\section*{One crossing or two? The phase in the Airy sum}

\subsection*{The stack and the conventions}

A flat, transparent oxide film of thickness $d$ lies on an optically thick metal. Light of vacuum wavelength $\lambda=$ 550 nm arrives from vacuum. The task is to find the smallest nonzero oxide thickness that minimises the reflectance at normal incidence.

The stack is a model of the kind SiO$_2$ on Cu. Its indices are assumed: $n_1=$ 1.5 for the oxide, and $N_2=n_2+ik_2$ with $n_2=$ 1.0 and $k_2=$ 2.5 for the metal. All results below therefore belong to this model, not to measured SiO$_2$ or Cu.

The conventions are as follows.
\begin{itemize}
\item Medium 0 is vacuum with $n_0=1$, medium 1 is the film and medium 2 is the metal. All three are isotropic and nonmagnetic, and the interfaces are flat and parallel.
\item Fields vary in time as $e^{-i\omega t}$. The $z$ axis points into the stack, with $z=0$ at the top of the film. An absorbing medium has $N=n+ik$ with $k>0$.
\item Amplitudes are those of the tangential electric field. With $\theta_j$ the angle in medium $j$, define $\eta_j=N_j\cos\theta_j$ for s polarisation and $\eta_j=N_j/\cos\theta_j$ for p polarisation. The tangential magnetic field, in units of the vacuum admittance times the electric field, is $+\eta_j$ times the electric field for a downward wave and $-\eta_j$ times it for an upward wave.
\item The light is coherent over all the beams that are summed.
\end{itemize}

Continuity of both tangential fields at one interface gives
\begin{equation}
r_{ij}=\frac{\eta_i-\eta_j}{\eta_i+\eta_j},\qquad
t_{ij}=1+r_{ij}=\frac{2\eta_i}{\eta_i+\eta_j}.
\label{eq:fresnel}
\end{equation}
It follows that $r_{10}=-r_{01}$ and $t_{01}t_{10}=(1+r_{01})(1-r_{01})=1-r_{01}^2$.

The phase of one crossing of the film is
\begin{equation}
\beta=\frac{2\pi N_1 d\cos\theta_1}{\lambda}.
\label{eq:beta}
\end{equation}
At normal incidence in the transparent film, $\beta=2\pi n_1d/\lambda$.

\subsection*{A tool that works for any phase}

Suppose that the reflection amplitude of the film has the form
\begin{equation}
r(\varphi)=\frac{r_{01}+r_{12}e^{i\varphi}}{1+r_{01}r_{12}e^{i\varphi}},
\label{eq:form}
\end{equation}
where the real phase $\varphi$ still has to be tied to the thickness. At normal incidence $r_{01}$ is real and negative, because $n_1>n_0$. For the lower interface,
\begin{equation}
r_{12}=\frac{n_1-N_2}{n_1+N_2}
=\frac{n_1^2-n_2^2-k_2^2-2in_1k_2}{(n_1+n_2)^2+k_2^2}.
\end{equation}
The imaginary part is negative, so $r_{12}=g\,e^{-i\delta}$ with $g=|r_{12}|$ and $0<\delta<\pi$. Moreover $g<1$, because $|n_1+N_2|^2-|n_1-N_2|^2=4n_1n_2>0$. For the model, $r_{01}=-$0.200, $g=$ 0.721 and $\delta=$ 2.16 rad.

Write $w=r_{12}e^{i\varphi}$. For real $r_{01}$ the cross terms cancel in
\begin{equation}
|1+r_{01}w|^2-|r_{01}+w|^2=(1-r_{01}^2)(1-|w|^2).
\end{equation}
Division by $|1+r_{01}w|^2$ gives the reflectance
\begin{equation}
\mathcal R(\varphi)=1-\frac{(1-r_{01}^2)(1-g^2)}
{1+r_{01}^2g^2+2r_{01}g\cos(\varphi-\delta)}.
\label{eq:R}
\end{equation}
The reflectance is lowest where the denominator is smallest. Since $r_{01}<0$, this happens at $\cos(\varphi-\delta)=1$, and the smallest positive solution is $\varphi=\delta$.

\subsection*{Wrong attempt}

\textbf{The following solution contains an error, and its answer is wrong.}

The first reflected beam has amplitude $r_{01}$. The second beam enters the film, reflects from the metal and leaves through the top. The film contributes its phase $\beta$, so this beam has amplitude
\begin{equation}
t_{01}\,r_{12}\,t_{10}\,e^{i\beta}.\qquad\text{(wrong)}
\label{eq:wrongbeam}
\end{equation}
Each later beam has one more reflection at the underside of the top surface and one more at the metal, so it carries a further factor $r_{10}r_{12}e^{i\beta}$. Summing the geometric series gives
\begin{equation}
r_{\mathrm w}=\frac{r_{01}+r_{12}e^{i\beta}}{1+r_{01}r_{12}e^{i\beta}}.
\qquad\text{(wrong)}
\label{eq:wrongsum}
\end{equation}
This is the form \eqref{eq:form} with $\varphi=\beta$. The first minimum is at $\beta=\delta$, hence
\begin{equation}
d_{\mathrm w}=\frac{\delta\lambda}{2\pi n_1}.\qquad\text{(wrong)}
\end{equation}
The attempt reports an oxide thickness of 126 nm and promises a reflectance of 0.371.

\subsection*{The symptom}

Two quick checks fail to expose the error. Equation \eqref{eq:R} gives $0\le\mathcal R<1$ for every real $\varphi$, so the energy balance looks sound whatever phase is inserted. At $d=0$ the phase factor is 1 for both $\beta$ and $2\beta$, and \eqref{eq:fresnel} gives
\begin{equation}
\frac{r_{01}+r_{12}}{1+r_{01}r_{12}}=\frac{\eta_0-\eta_2}{\eta_0+\eta_2}=r_{02}.
\end{equation}
The wrong formula thus reproduces the bare metal as well.

A half-wave film does expose it. Take $d_{\mathrm h}=\lambda/(2n_1)$, which is 183 nm here. At normal incidence $\beta=\pi$. Inside the film the downward wave varies as $e^{i\beta z/d_{\mathrm h}}$ and the upward wave as $e^{-i\beta z/d_{\mathrm h}}$. Between top and bottom, each is multiplied by $e^{\pm i\pi}=-1$. The total electric and magnetic fields both change sign, and their ratio is the same at the two surfaces. The ratio at the metal is $\eta_2$, so the top surface also presents $\eta_2$ to the incident light. The reflectance must equal that of the bare metal, 0.610.

This argument uses no sum over beams. The wrong formula \eqref{eq:wrongsum}, however, has $e^{i\beta}=-1$ at this thickness and returns 0.465. That contradiction is the symptom.

\subsection*{The faulty line}

The error enters at \eqref{eq:wrongbeam}. The phase $\beta$ belongs to one crossing of the film, whereas the second beam crosses it twice: down to the metal and back up. The two factors can be read directly from the waves. With $k_z=2\pi N_1\cos\theta_1/\lambda$,
\begin{equation}
\text{down: }\frac{e^{ik_zd}}{e^{ik_z0}}=e^{i\beta},\qquad
\text{up: }\frac{e^{-ik_z0}}{e^{-ik_zd}}=e^{i\beta}.
\end{equation}
The upward wave has the opposite sign in its exponent, but it also travels in the opposite direction. The two phases therefore add, and the round trip carries $e^{2i\beta}$.

The same factor follows from geometry at oblique incidence in a transparent film. The path down and up has optical length $2n_1d/\cos\theta_1$. Meanwhile the exit point has moved sideways by $2d\tan\theta_1$, and the first reflected beam covers an optical length $2n_0d\tan\theta_1\sin\theta_0$ in vacuum before it reaches the common wavefront. With Snell's law, $n_0\sin\theta_0=n_1\sin\theta_1$, the difference is
\begin{equation}
\frac{2n_1d}{\cos\theta_1}-2n_1d\tan\theta_1\sin\theta_1
=2n_1d\cos\theta_1.
\label{eq:path}
\end{equation}
Multiplication by $2\pi/\lambda$ gives $2\beta$. The cosine in $\beta$ accounts for the sideways shift; it does not account for the return crossing.

\subsection*{The mended derivation}

With the correct round trip, the second beam has amplitude $t_{01}r_{12}t_{10}e^{2i\beta}$. Every further round trip contributes $r_{10}r_{12}e^{2i\beta}=-r_{01}r_{12}e^{2i\beta}$. The total is
\begin{equation}
r=r_{01}+(1-r_{01}^2)\,r_{12}e^{2i\beta}
\sum_{m=0}^{\infty}\left(-r_{01}r_{12}e^{2i\beta}\right)^m.
\end{equation}
For $|r_{01}r_{12}e^{2i\beta}|<1$ the series converges, and
\begin{align}
r&=r_{01}+\frac{(1-r_{01}^2)\,r_{12}e^{2i\beta}}{1+r_{01}r_{12}e^{2i\beta}}\nonumber\\
&=\frac{r_{01}+r_{01}^2r_{12}e^{2i\beta}+r_{12}e^{2i\beta}-r_{01}^2r_{12}e^{2i\beta}}
{1+r_{01}r_{12}e^{2i\beta}}.
\end{align}
The two terms with $r_{01}^2$ cancel:
\begin{equation}
\boxed{\,r=\frac{r_{01}+r_{12}e^{2i\beta}}{1+r_{01}r_{12}e^{2i\beta}}\,}
\label{eq:airy}
\end{equation}

Matching the fields at both interfaces confirms the result without a sum. Let the incident amplitude be 1, and let the film contain a downward wave $a$ and an upward wave $b$, both measured at $z=0$. Let $t$ be the amplitude just inside the metal. Then
\begin{align}
1+r&=a+b, & \eta_0(1-r)&=\eta_1(a-b),\label{eq:top}\\
ae^{i\beta}+be^{-i\beta}&=t, & \eta_1(ae^{i\beta}-be^{-i\beta})&=\eta_2t.\label{eq:bottom}
\end{align}
Eliminating $t$ from \eqref{eq:bottom} gives
\begin{equation}
q=\frac ba=\frac{\eta_1-\eta_2}{\eta_1+\eta_2}\,e^{2i\beta}=r_{12}e^{2i\beta}.
\end{equation}
The 2 arises because the two waves carry $e^{i\beta}$ and $e^{-i\beta}$ at the bottom, and the ratio moves both to one side. From \eqref{eq:top}, with $\eta_1/\eta_0=(1-r_{01})/(1+r_{01})$,
\begin{equation}
\frac{1-r}{1+r}=\frac{(1-r_{01})(1-q)}{(1+r_{01})(1+q)}
\quad\Longrightarrow\quad r=\frac{r_{01}+q}{1+r_{01}q},
\end{equation}
which is \eqref{eq:airy}.

Neither derivation requires a real film index. For an absorbing film, $N_1=n_1+ik_1$ and $\cos\theta_1$ are complex at oblique incidence. Snell's law then fixes
\begin{equation}
N_1\cos\theta_1=\sqrt{N_1^2-n_0^2\sin^2\theta_0},
\end{equation}
with the root whose imaginary part is positive, so that the downward wave decays. The same rule applies to the metal.

The right thickness now follows from \eqref{eq:R} with $\varphi=2\beta$. The first minimum is at $2\beta=\delta$, so
\begin{equation}
d_{\mathrm r}=\frac{\delta\lambda}{4\pi n_1}.
\label{eq:right}
\end{equation}
This is 63.0 nm, and the reflectance there is 0.371.

\subsection*{The size of the error}

The wrong thickness is twice the right one. What does a film of that thickness do? Its true round-trip phase is $2\delta$, and \eqref{eq:R} contains $\cos(2\delta-\delta)=\cos\delta$. The bare metal has $\varphi=0$ and $\cos(0-\delta)=\cos\delta$. Hence
\begin{equation}
\mathcal R(2\delta)=\mathcal R(0).
\end{equation}
The film meant to minimise the reflectance leaves it at the value of the bare metal. The attempt promised 0.371; the model stack delivers 0.610.

The table compares the two formulas for the model stack at normal incidence.

\begin{center}
\begin{tabular}{lccc}
Film & $d$ (nm) & $|r|^2$, phase $2\beta$ & $|r_{\mathrm w}|^2$, phase $\beta$ (wrong)\\
\hline
none & 0 & 0.610 & 0.610\\
right minimum & 63.0 & 0.371 & 0.479\\
wrong minimum & 126 & 0.610 & 0.371\\
half wave & 183 & 0.610 & 0.465
\end{tabular}
\end{center}

The factor 2 also affects thickness metrology. At normal incidence, a reflectance reading fixes a set of possible phases $\varphi$ through \eqref{eq:R}. The correct conversion is $d=\lambda\varphi/(4\pi n_1)$, whereas the wrong one is $d=\lambda\varphi/(2\pi n_1)$. For each phase the wrong model reports twice the thickness, an error of 100 percent. The thickness period of the reflectance is stretched as well, from $\lambda/(2n_1)=$ 183 nm to $\lambda/n_1=$ 367 nm.

The reflectance at normal incidence is plotted against the oxide thickness for both phases, with $\lambda=$ 550 nm, $n_1=$ 1.5, $n_2=$ 1.0 and $k_2=$ 2.5 held fixed. The wrong curve is the right one stretched by a factor of 2 in thickness. At the half-wave thickness the curve for $2\beta$ is back at the level of the bare metal, while the curve for $\beta$ lies clearly below it.

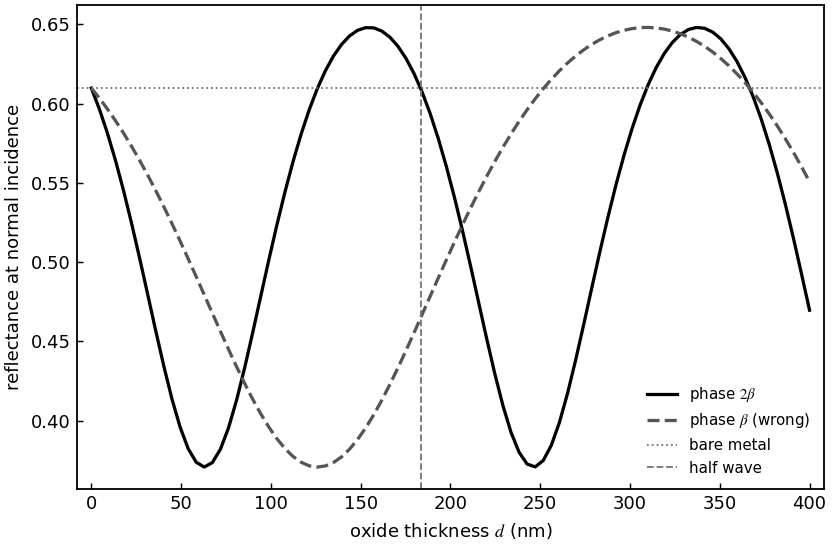

\subsection*{The error in an ellipsometer reading}

Now tilt the beam to $\theta_0=$ 65$^\circ$ and keep the film at $d_{\mathrm r}$. Define the ellipsometric angles by
\begin{equation}
\frac{r_{\mathrm p}}{r_{\mathrm s}}=\tan\Psi\,e^{i\Delta},
\end{equation}
with both amplitudes taken from \eqref{eq:airy} and the tangential-field convention stated above. In this convention $r_{\mathrm p}=r_{\mathrm s}$ and $\Delta=0$ at normal incidence. Both polarisations share the same $\beta$, but have different $\eta_j$.

With the phase $2\beta$ the model gives $\Psi=$ 47.4$^\circ$ and $\Delta=$ 82.0$^\circ$. With the phase $\beta$ it gives $\Psi=$ 39.5$^\circ$ and $\Delta=$ 90.9$^\circ$. The slip shifts $\Psi$ by 7.85$^\circ$ and $\Delta$ by 8.88$^\circ$ in magnitude.

\subsection*{A second check for absorbing films}

Absorption offers another way to count crossings. At normal incidence a downward wave has intensity proportional to $|e^{ik_zz}|^2=e^{-\alpha z}$, with $\alpha=4\pi k_1/\lambda$. The imaginary part of $\beta$ is $2\pi k_1d/\lambda=\alpha d/2$, so
\begin{equation}
\left|e^{2i\beta}\right|^2=e^{-2\alpha d},\qquad
\left|e^{i\beta}\right|^2=e^{-\alpha d}.
\end{equation}
The first factor describes attenuation over the path $2d$, as a round trip requires. The second describes a path $d$, as if the light never had to return.

For a numerical example, give the model film an assumed extinction index $k_1=$ 0.1 and keep the thickness $d_{\mathrm r}$. The propagation factor of the intensity is 0.750 for the round trip, while the slipped phase leaves 0.866. A code can thus be tested in two ways: a transparent half-wave film at normal incidence must return the reflectance of the bare substrate, and an absorbing film must attenuate each round trip over twice its thickness.